# Kasha's rule and the two routes to upper-state emission

## Premises and notation

I take independent molecules with a ground state $\mathrm S_0$ and two excited singlet states $\mathrm S_1$ and $\mathrm S_2$, in contact with a bath at temperature $T$, and I write $\beta=1/k_BT$. The gap $\Delta E>0$ is the energy between the lowest vibrational levels of $\mathrm S_2$ and $\mathrm S_1$.

The first index of a transfer rate names the state of departure: $k_{21}$ is the rate constant of internal conversion from $\mathrm S_2$ down to $\mathrm S_1$, and $k_{12}$ that of the reverse step. Each state also decays out of the pair with the rate constant

$$k_i=k_{ri}+k_{di},\qquad i=1,2 .$$

Here $k_{ri}$ describes fluorescence to $\mathrm S_0$, and $k_{di}$ collects the dark channels (internal conversion to $\mathrm S_0$, intersystem crossing, quenching), from which nothing returns to the pair.

I work with three premises.

1. Vibrational relaxation within each electronic state is complete before an electronic transition occurs. Each state then has a Boltzmann distribution over its levels, and its rate constants carry no memory of the excitation.
2. The coupling between $\mathrm S_1$ and $\mathrm S_2$ is weak and the final levels form a continuum, so that Fermi's golden rule applies.
3. The light is weak, with no ground-state depletion, stimulated emission or reabsorption. It excites $G$ molecules per unit time, a fraction $f$ of them into $\mathrm S_2$ and the rest into $\mathrm S_1$. The excitation wavelength enters through $G$ and $f$.

With populations $N_i$, the band-integrated photon emission rates are $I_i=k_{ri}N_i$. The quantum yields are $\Phi_i=I_i/G$, and the band ratio is $R=I_2/I_1$.

## Problem 1. The upward rate

*Express $k_{12}$ through $k_{21}$ without evaluating a matrix element.*

**Solution.** I label the levels of molecule and bath by $\mu$ in $\mathrm S_2$ and by $\nu$ in $\mathrm S_1$. Their energies $E_\mu$ and $E_\nu$ are counted from the lowest level of the respective state, and so are the partition functions $Z_2=\sum_\mu e^{-\beta E_\mu}$ and $Z_1=\sum_\nu e^{-\beta E_\nu}$. The thermally averaged golden rule gives

$$k_{21}=\frac{2\pi}{\hbar Z_2}\sum_{\mu,\nu}e^{-\beta E_\mu}\,|V_{\mu\nu}|^2\,\delta(\Delta E+E_\mu-E_\nu),$$

$$k_{12}=\frac{2\pi}{\hbar Z_1}\sum_{\mu,\nu}e^{-\beta E_\nu}\,|V_{\mu\nu}|^2\,\delta(\Delta E+E_\mu-E_\nu).$$

The same squared matrix element stands in both sums because the coupling is Hermitian. The delta function lets me replace $e^{-\beta E_\nu}$ by $e^{-\beta\Delta E}e^{-\beta E_\mu}$ in the second sum, which then becomes a multiple of the first:

$$k_{12}=K\,k_{21},\qquad K=\frac{Z_2}{Z_1}\,e^{-\Delta E/k_BT}. \tag{1}$$

Thus $K$ is the population ratio $N_2/N_1$ at which the upward and downward fluxes cancel.

## Problem 2. The steady state

*Find both yields and the band ratio for any $f$, and specialise to excitation of $\mathrm S_2$.*

**Solution.** The population balances are

$$\dot N_2=fG-(k_2+k_{21})N_2+k_{12}N_1,$$

$$\dot N_1=(1-f)G-(k_1+k_{12})N_1+k_{21}N_2 .$$

I set both derivatives to zero. The determinant of the resulting linear system is

$$D=(k_1+k_{12})(k_2+k_{21})-k_{12}k_{21}=k_1k_2+k_1k_{21}+k_2k_{12}.$$

Cramer's rule gives $DN_2/G=f(k_1+k_{12})+(1-f)k_{12}$ and $DN_1/G=(1-f)(k_2+k_{21})+fk_{21}$. After collecting terms I have

$$\Phi_2=k_{r2}\,\frac{fk_1+k_{12}}{D},\qquad \Phi_1=k_{r1}\,\frac{(1-f)k_2+k_{21}}{D}. \tag{2}$$

These populations satisfy $k_1N_1+k_2N_2=G$, so every excitation is accounted for. The band ratio is

$$R(f)=\frac{k_{r2}}{k_{r1}}\,\frac{fk_1+k_{12}}{(1-f)k_2+k_{21}}. \tag{3}$$

For excitation of $\mathrm S_2$ I put $f=1$ and use (1):

$$R(1)=\frac{k_{r2}\,(k_1+k_{12})}{k_{r1}\,k_{21}}=\frac{k_{r2}}{k_{r1}}\left[\frac{k_1}{k_{21}}+\frac{Z_2}{Z_1}e^{-\Delta E/k_BT}\right]. \tag{4}$$

The rate constant $k_2$ has dropped out. All of $\mathrm S_1$ is now fed through $\mathrm S_2$, so a loss from $\mathrm S_2$ weakens both bands by the same factor.

I call the first term in the bracket the kinetic term and the second the thermal term. They are the two routes to upper-state emission. The thermal term divided by the kinetic term is $k_{12}/k_1$, and this number decides which route prevails.

## Problem 3. The gap law

*Let both states have a harmonic accepting mode of mass $m$ and frequency $\omega$, with minima displaced by $d$ in units of $\sqrt{\hbar/m\omega}$. Define the Huang–Rhys factor $g=d^2/2$ and the reduced gap $p=\Delta E/\hbar\omega$. Find $k_{21}(p)$ for $g<1$ and $p\ge1$.*

**Solution.** I specify the model by three further premises. The matrix element is a constant $V$ times the vibrational overlap. The accepting mode starts from its lowest level in $\mathrm S_2$. The other modes and the bath have the same partition function in both states, and they spread each vibronic line evenly over an interval of width $\hbar\omega$ centred on it. Since a displacement leaves the level spacing unchanged, $Z_2=Z_1$ in this model.

The initial wavefunction is a Gaussian centred a distance $d$ from the $\mathrm S_1$ minimum. It is an eigenfunction of the annihilation operator of the $\mathrm S_1$ oscillator, with eigenvalue $d/\sqrt2=\sqrt g$. Its expansion coefficients in the $\mathrm S_1$ levels therefore obey $\sqrt n\,c_n=\sqrt g\,c_{n-1}$, and normalisation gives

$$|c_n|^2=e^{-g}\,\frac{g^n}{n!}.$$

For integer $p$, the line $n=p$ is resonant and has the density $1/\hbar\omega$. Between integers I define the model by replacing $p!$ with $\Gamma(p+1)$. The golden rule then reads

$$k_{21}=k_0\,\frac{e^{-g}g^{\,p}}{\Gamma(p+1)},\qquad k_0=\frac{2\pi V^2}{\hbar\,(\hbar\omega)}. \tag{5}$$

Stirling's formula states that $\Gamma(p+1)=\sqrt{2\pi p}\,(p/e)^p\,e^{\theta/(12p)}$ with $0<\theta<1$. Dropping its last factor, I obtain the energy-gap law

$$k_{21}\simeq\frac{V^2}{\hbar}\sqrt{\frac{2\pi}{\hbar\omega\,\Delta E}}\;e^{-g}\exp\left(-\gamma\,\frac{\Delta E}{\hbar\omega}\right),\qquad \gamma=\ln\frac{\Delta E}{g\,\hbar\omega}-1 . \tag{6}$$

It exceeds (5) by a factor between 1 and $e^{1/(12p)}$.

With the digamma function $\psi=\Gamma'/\Gamma$, the logarithmic slope of (5) is

$$\frac{d\ln k_{21}}{dp}=-\sigma(p),\qquad \sigma(p)=\psi(p+1)-\ln g . \tag{7}$$

The function $\psi$ increases and $\psi(2)>0$, while $\ln g<0$. Hence $\sigma$ is positive and increasing for $p\ge1$: internal conversion slows as the gap widens, and its logarithm falls ever more steeply. Whenever I vary the gap below, I hold $V$, $g$, $\omega$ and all $k_{ri}$ and $k_{di}$ fixed.

## Problem 4. The large-gap route

*Find the $\mathrm S_2$ yield when $k_{12}\ll k_1$, bound the error of the limit, and find the dependence on the excitation.*

**Solution.** By (1) and (7), both $K$ and $k_{21}$ fall towards zero as the gap grows, so a sufficiently large gap gives $k_{12}\ll k_1$. Setting $k_{12}=0$ and $f=1$ in (2), I get

$$\Phi_2^{0}=\frac{k_{r2}}{k_2+k_{21}}=k_{r2}\tau_2,\qquad \tau_2=\frac{1}{k_2+k_{21}}, \tag{8}$$

where $\tau_2$ is the lifetime of $\mathrm S_2$ without return from below. If $\mathrm S_2$ has no dark channel besides conversion to $\mathrm S_1$, this becomes $k_{r2}/(k_{r2}+k_{21})$.

To bound the error I divide the full yield at $f=1$ by (8):

$$\frac{\Phi_2}{\Phi_2^0}=\frac{(k_1+k_{12})(k_2+k_{21})}{D}=1+\frac{k_{12}k_{21}}{D}.$$

Because $D>k_1k_{21}$, the relative correction lies between 0 and $k_{12}/k_1$.

The emission in this limit comes from molecules that radiate before they convert, and the decay rates of $\mathrm S_1$ do not appear in (8). The gap enters through $k_{21}$, and (7) gives

$$\frac{d\ln\Phi_2^0}{dp}=\frac{k_{21}}{k_2+k_{21}}\,\sigma(p).$$

While $k_{21}\gg k_2$, the yield rises as steeply as $k_{21}$ falls. Once $k_{21}\ll k_2$, it levels off at $k_{r2}/k_2$.

For other excitation conditions, (2) gives

$$\frac{\Phi_2(f)}{\Phi_2(1)}=\frac{fk_1+k_{12}}{k_1+k_{12}}, \tag{9}$$

which tends to $f$ as $k_{12}/k_1\to0$. The upper band on this route is proportional to the share of the excitation that goes directly into $\mathrm S_2$.

## Problem 5. The small-gap route

*Under which conditions does the band ratio take its equilibrium value, independent of the excitation wavelength?*

**Solution.** I factor $k_{12}/k_{21}=K$ out of (3):

$$R(f)=R_{\rm eq}\,\frac{1+fk_1/k_{12}}{1+(1-f)k_2/k_{21}},\qquad R_{\rm eq}=\frac{k_{r2}}{k_{r1}}\,\frac{Z_2}{Z_1}\,e^{-\Delta E/k_BT}. \tag{10}$$

The numerator grows with $f$ and the denominator shrinks, so $R$ increases from $f=0$ to $f=1$. The whole range that a change of wavelength can cover is therefore

$$\frac{R(1)}{R(0)}=\left(1+\frac{k_1}{k_{12}}\right)\left(1+\frac{k_2}{k_{21}}\right). \tag{11}$$

Under $\mathrm S_2$ excitation, $k_{12}\gg k_1$ suffices for $R\simeq R_{\rm eq}$. Independence of the wavelength requires $k_{21}\gg k_2$ as well: each state must transfer to the other faster than it leaves the pair. In the model of Problem 3, for $g<1$ and $p\ge1$, narrowing the gap favours both inequalities, since it raises $k_{21}$ and $K$, but the conditions themselves are conditions on rates.

Taking $k_{21}\to\infty$ at fixed $K$ in (2), I find that the separate yields lose their dependence on $f$ too:

$$\Phi_2\to\frac{k_{r2}K}{k_1+Kk_2},\qquad \Phi_1\to\frac{k_{r1}}{k_1+Kk_2}.$$

For temperature-independent radiative rates, the identity $\partial\ln Z_i/\partial\beta=-\langle E\rangle_i$ gives

$$-\frac{\partial\ln R_{\rm eq}}{\partial\beta}=\Delta E+\langle E\rangle_2-\langle E\rangle_1 ,$$

where $\langle E\rangle_i$ is the mean vibrational energy in state $i$. In the model of Problem 3 the two means are equal, so the activation energy of the band ratio is the gap itself.

## Problem 6. Kasha's rule as a window of gaps

*Kasha's rule says that fluorescence comes from $\mathrm S_1$, whichever singlet is excited. Make this quantitative by demanding $R(f)\le\epsilon$ for every $f$, with a small tolerance $\epsilon$. For which gaps does the model of Problem 3 obey the rule?*

**Solution.** Since $R$ increases with $f$, it is enough to examine $f=1$. With $b=\hbar\omega/k_BT$, equations (4) and (5) give

$$R(1)=\frac{k_{r2}}{k_{r1}}\left[A(p)+e^{-bp}\right],\qquad A(p)=\frac{k_1}{k_{21}}=\frac{k_1}{k_0}\,e^{g}g^{-p}\,\Gamma(p+1). \tag{12}$$

Both terms are positive, so each must separately stay below the tolerance. This gives two necessary conditions:

$$\Delta E> k_BT\,\ln\frac{k_{r2}}{\epsilon\,k_{r1}},\qquad k_{21}>\frac{k_{r2}\,k_1}{\epsilon\,k_{r1}}. \tag{13}$$

The first is a lower bound on the gap. The second is an upper bound, because $k_{21}$ falls with the gap. If both hold with $\epsilon/2$ in place of $\epsilon$, they are sufficient.

From (7), $A'=\sigma A$, and so

$$A''=\left[\sigma^2+\psi'(p+1)\right]A>0 .$$

The thermal term also has a positive second derivative. Hence $R(1)$ is strictly convex in $p$, and it grows without bound at large $p$. The gaps with $p\ge1$ at which the rule holds therefore form a single bounded interval, which may be empty. I call it the Kasha window.

At an interior minimum of $R(1)$ the derivative vanishes, so $\sigma A=b\,e^{-bp}$. Since $e^{-bp}/A=k_{12}/k_1$, this condition is

$$\frac{k_{12}}{k_1}=\frac{\sigma(p)}{b}. \tag{14}$$

Below this gap the band ratio rises because $\mathrm S_2$ is repopulated thermally. Above it the ratio rises because $\mathrm S_2$ is emptied too slowly.

## Problem 7. One model that shows both routes

*Take a model chromophore with the following assumed parameters, energies being quoted as wavenumbers: $\hbar\omega$ = 1500 cm$^{-1}$, $g$ = 0.8, $V$ = 50 cm$^{-1}$, $k_{r2}$ = 1.0 × 10⁸ s$^{-1}$, $k_2$ = 2.0 × 10⁸ s$^{-1}$, $k_{r1}$ = 1.0 × 10⁶ s$^{-1}$ and $k_1$ = 1.0 × 10⁷ s$^{-1}$. At $T$ = 300 K, follow the emission across the gap and locate the Kasha window for $\epsilon$ = 0.01.*

**Solution.** The parameters give $k_0$ = 1.97 × 10¹² s$^{-1}$ and $b$ = 7.19. I evaluate (5), (1), (3) and (2) for $p=1$ to $5$.

| $\Delta E$ (cm$^{-1}$) | $k_{21}$ (s$^{-1}$) | $k_{12}/k_1$ | $R(1)$ | $R(0)$ | $\Phi_2$ at $f=1$ |
|---|---|---|---|---|---|
| 1500 | 7.09 × 10¹¹ | 53.3 | 0.0765 | 0.0751 | 0.00754 |
| 3000 | 2.84 × 10¹¹ | 0.0160 | 0.00358 | 5.64 × 10⁻⁵ | 3.58 × 10⁻⁴ |
| 4500 | 7.56 × 10¹⁰ | 3.21 × 10⁻⁶ | 0.0132 | 4.23 × 10⁻⁸ | 0.00132 |
| 6000 | 1.51 × 10¹⁰ | 4.82 × 10⁻¹⁰ | 0.0661 | 3.14 × 10⁻¹¹ | 0.00652 |
| 7500 | 2.42 × 10⁹ | 5.79 × 10⁻¹⁴ | 0.413 | 2.21 × 10⁻¹⁴ | 0.0382 |

The first row lies on the thermal route. There $k_{12}/k_1$ is large, and so is $k_{21}/k_2$ = 3550. The equilibrium ratio is $R_{\rm eq}$ = 0.0751, and by (11) $R(1)$ exceeds $R(0)$ by 1.9 %. The last row lies on the kinetic route, where moving the excitation from $\mathrm S_2$ to $\mathrm S_1$ lowers the ratio by more than ten orders of magnitude.

Solving $R(1)=\epsilon$ with (12), I find that the window extends from 1960 to 4210 cm$^{-1}$. Its lower edge lies just above the bound of 1920 cm$^{-1}$ from (13). Equation (14) places the minimum at 2600 cm$^{-1}$, where $R(1)$ = 0.00302.

Temperature also separates the routes. Cooling to 250 K lowers $R(1)$ in the first row from 0.0765 to 0.0192. In the last row it stays at 0.413, because the kinetic term of this model contains no temperature.

The two routes form the two sides of a valley when $R(1)$ from (12) is plotted against the gap, together with its thermal and kinetic terms (each including the factor $k_{r2}/k_{r1}$), at $T$ = 300 K and with the other parameters of this problem fixed. The thermal term falls steeply as the gap widens, while the kinetic term rises as internal conversion slows. The Kasha window is the stretch from 1960 to 4210 cm$^{-1}$ in which their sum stays below $\epsilon$ = 0.01.

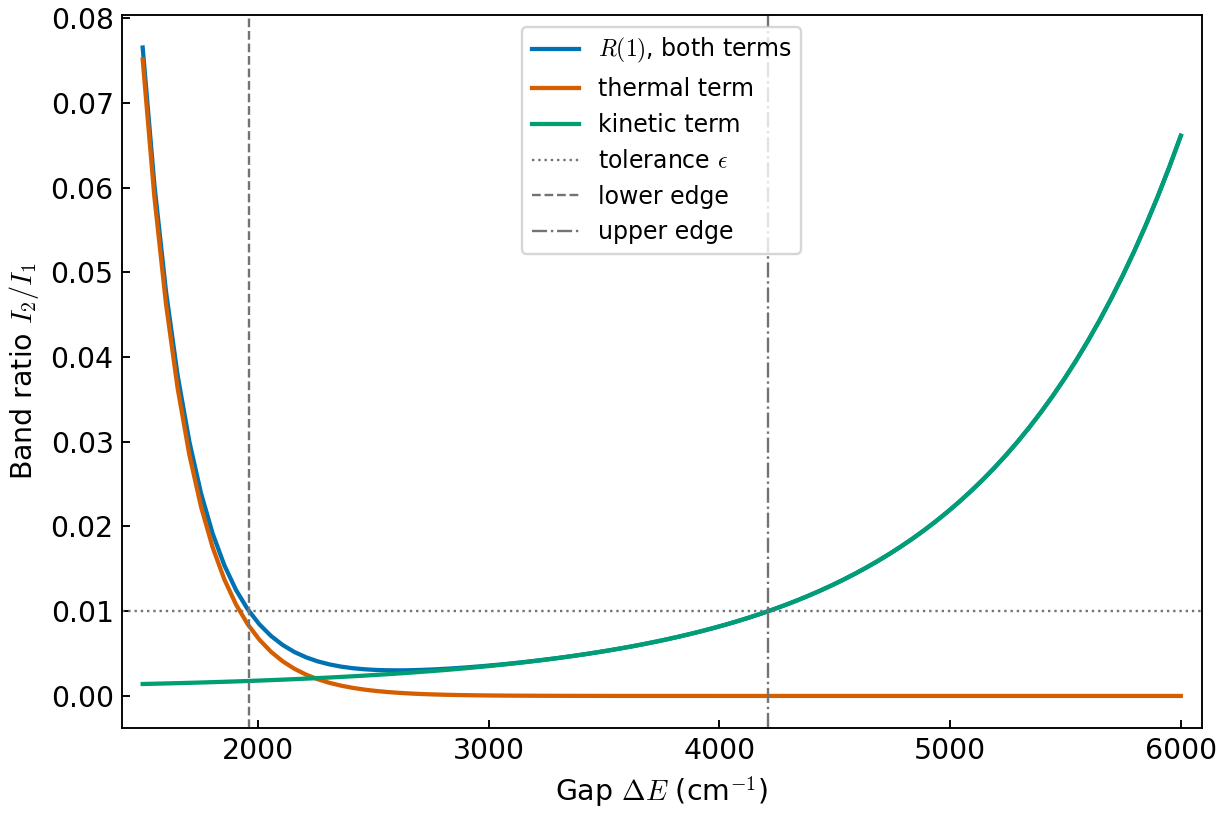

## Problem 8. The S₂ fluorescence of a model aromatic thioketone

*Represent an aromatic thioketone by a model with a wide gap, a bright $\mathrm S_2$, and a weakly emitting $\mathrm S_1$ that is drained rapidly by intersystem crossing. Assume $\Delta E$ = 7500 cm$^{-1}$, $k_{r1}$ = 1.0 × 10⁵ s$^{-1}$ and $k_1$ = 1.0 × 10¹¹ s$^{-1}$, and keep the temperature and the assumed $\hbar\omega$, $g$, $V$, $k_{r2}$ and $k_2$ of Problem 7. Identify the route, compute the yields, and separate the effect of the gap from that of the weak $\mathrm S_1$ emission. The results are those of this model.*

**Solution.** The gap takes $p$ = 5 quanta of the accepting mode. Equation (5) gives $k_{21}$ = 2.42 × 10⁹ s$^{-1}$. The gap law (6), with $\gamma$ = 0.833, gives 2.46 × 10⁹ s$^{-1}$, higher by 1.7 % and within the Stirling bound.

From (1), $K$ = 2.39 × 10⁻¹⁶ and $k_{12}/k_1$ = 5.79 × 10⁻¹⁸. The model is therefore on the large-gap route, and the last number bounds the relative error of (8). Under $\mathrm S_2$ excitation I obtain

$\Phi_2$ = 0.0382 and $\tau_2$ = 382 ps.

Without the dark channel of $\mathrm S_2$, the yield would be $k_{r2}/(k_{r2}+k_{21})$ = 0.0397. The lower state has $\Phi_1$ = 9.24 × 10⁻⁷ by (2), and (4) gives $I_2/I_1$ = 4.13 × 10⁴. The emission thus comes predominantly from $\mathrm S_2$, although a fraction $k_{21}\tau_2$ = 0.924 of the excited molecules converts to $\mathrm S_1$.

To separate the two causes, I first change $\mathrm S_1$ at fixed gap. The last row of Problem 7 has the same gap and the same $\Phi_2$, but a band ratio smaller by a factor of 100000. That factor is the ratio of the two values of $k_1/k_{r1}$, so it comes from $\mathrm S_1$ alone.

Next I change the gap and keep the $\mathrm S_1$ of the thioketone model. At $p=1$, where $k_{21}$ and $k_{12}$ are largest, $k_{12}/k_1$ is still as small as 0.00533, and the kinetic term already contributes 141 to $R(1)$. This model therefore has neither a thermal regime nor a Kasha window for $p\ge1$: under $\mathrm S_2$ excitation the upper band dominates already at $p=1$.

The gap shows in the absolute yield. At $p=1$, (2) gives $\Phi_2$ = 1.42 × 10⁻⁴, so widening the gap to its assumed value raises the yield by a factor of 269. One further quantum would divide $k_{21}$ by $(p+1)/g$ = 7.5 and bring the yield to 0.191, on its way to the ceiling $k_{r2}/k_2$ = 0.50.

Finally I move the excitation into $\mathrm S_1$. By (9), $\Phi_2$ drops from 0.0382 at $f=1$ to 2.21 × 10⁻¹⁹ at $f=0$. The $\mathrm S_2$ fluorescence of the thioketone model thus requires direct excitation of $\mathrm S_2$, and its yield is set by the competition of $k_{r2}$ with $k_{d2}$ and with an internal conversion that the gap law has slowed.